## Transient uptake with abundant first-order traps

**Premises.** A PMMA film, modelled as the half-space $x>0$, takes up an aluminium precursor at a fixed high temperature. The precursor carries one Al atom per molecule. It diffuses with constant $D$ and is trapped irreversibly at constant rate $k$, with site depletion neglected; trapped Al counts as alumina. The film starts empty, and the mobile concentration at $x=0$ is held at $C_s$ from $t=0$.

**Result.** With $L=\sqrt{D/k}$, the total Al uptake per area, mobile plus trapped, is

$$U(t)=C_sL\left[\left(kt+\tfrac12\right)\operatorname{erf}\sqrt{kt}+\sqrt{\tfrac{kt}{\pi}}\,e^{-kt}\right].$$

As $t\to\infty$, the mobile profile tends to $C_se^{-x/L}$ and $U-C_sL(kt+\tfrac12)\to0$.

**Smallest model.** One well-mixed layer of thickness $2L$ exchanges precursor with the surface at rate $k$ and traps it at the same rate $k$. It has the same late-time line, slope and intercept included:

$$U_1(t)=C_sL\left[kt+\tfrac12\left(1-e^{-2kt}\right)\right].$$

### Numbers

Assumed model parameters are $D=$ 10⁻¹¹ cm²/s, $k=$ 0.1 s⁻¹, $C_s=$ 10¹⁹ cm⁻³ and a trap density of 6 × 10²¹ cm⁻³. They give $L=$ 100 nm.

| $t$ (s) | $kt$ | $U/(C_sL)$ | $U_1/(C_sL)$ | $kt+\tfrac12$ |
|---|---|---|---|---|
| 2 | 0.200 | 0.5376 | 0.3648 | 0.7000 |
| 10 | 1 | 1.472 | 1.432 | 1.500 |
| 30 | 3 | 3.499 | 3.499 | 3.500 |

At 30 s the half-space holds $U=$ 3.50 × 10¹⁴ Al atoms per cm². Since $C\le C_s$, the trapped density is at most $kC_st$, which is 0.50 % of the trap density at this time.

### Proof for the half-space

The mobile concentration obeys $\partial_tC=D\,\partial_x^2C-kC$. Its bounded solution under the stated conditions is

$$C=\frac{C_s}{2}\left[e^{-x/L}\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}-\sqrt{kt}\right)+e^{x/L}\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+\sqrt{kt}\right)\right].$$

At fixed $x$ and $t\to\infty$, the first erfc tends to 2 and the second term to 0, which gives the stated profile. The inward flux at the surface is

$$J=-D\,\partial_xC\big|_{x=0}=C_s\sqrt{Dk}\left[\operatorname{erf}\sqrt{kt}+\frac{e^{-kt}}{\sqrt{\pi kt}}\right].$$

Trapping moves Al from mobile to trapped without changing the total, so $U=\int_0^tJ\,dt'$. With $\tau=kt$,

$$\int_0^\tau\operatorname{erf}\sqrt{s}\,ds=\left(\tau-\tfrac12\right)\operatorname{erf}\sqrt\tau+\sqrt{\tfrac{\tau}{\pi}}\,e^{-\tau},\qquad \int_0^\tau\frac{e^{-s}}{\sqrt{\pi s}}\,ds=\operatorname{erf}\sqrt\tau .$$

Their sum, multiplied by $C_sL$, is $U$.

### Proof for the single layer

Let the layer have thickness $h$, exchange rate $g$ and mobile content $n$ per area. Then $\dot n=ghC_s-(g+k)n$ with $n(0)=0$, and adding the trapped amount $k\int_0^tn\,dt'$ gives

$$U_1=\frac{ghC_s}{g+k}\left[kt+\frac{g}{g+k}\left(1-e^{-(g+k)t}\right)\right].$$

Equating the late-time line to $C_sL(kt+\tfrac12)$ requires $g/(g+k)=\tfrac12$ and $ghC_s/(g+k)=C_sL$. Hence $g=k$ and $h=2L$.

### Comparison

Both mobile contents tend to $C_sL$: the half-space holds $C_sL\operatorname{erf}\sqrt{kt}$, the layer $C_sL(1-e^{-2kt})$. As $t\to0$ the uptakes differ in form: $U\simeq2C_s\sqrt{Dt/\pi}$, whereas $U_1\simeq2C_sLkt$. The single layer thus reproduces the late-time line exactly, but not the initial square-root law.

At early times the half-space curve lies well above the single-layer curve and rises with half its slope on the logarithmic axes, as the square-root and linear laws require. Plotted are both uptakes in units of $C_sL$ against $kt$, a scaling in which the curves do not depend on the values of $D$, $k$ and $C_s$. Towards late times both merge with the line $kt+\tfrac12$.

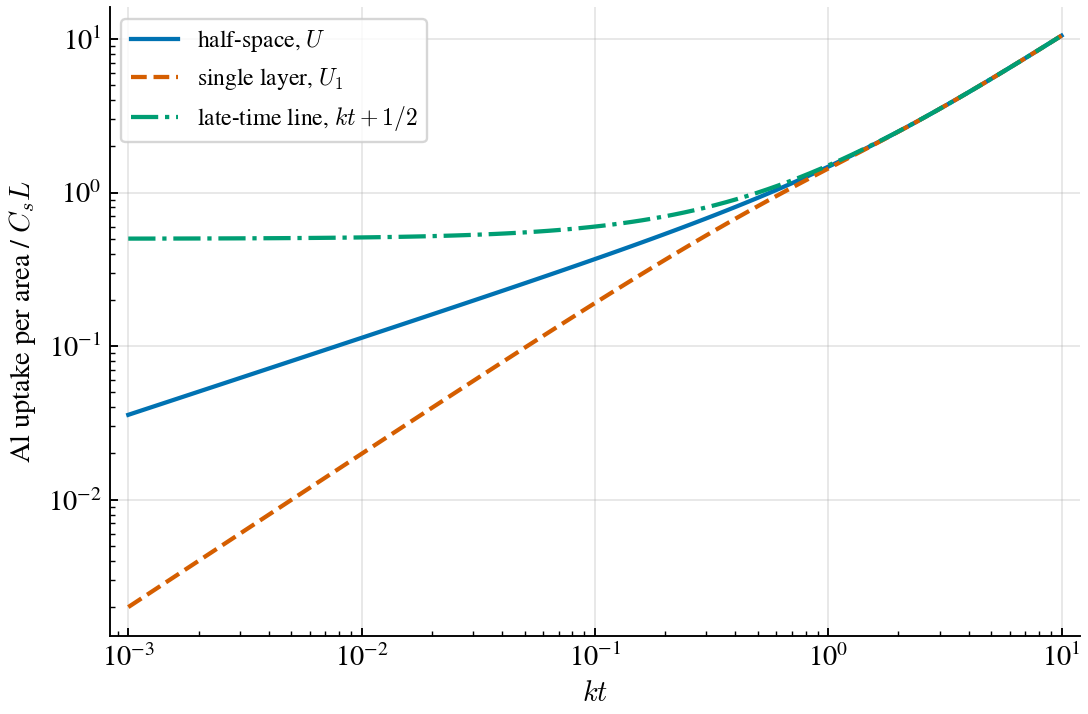

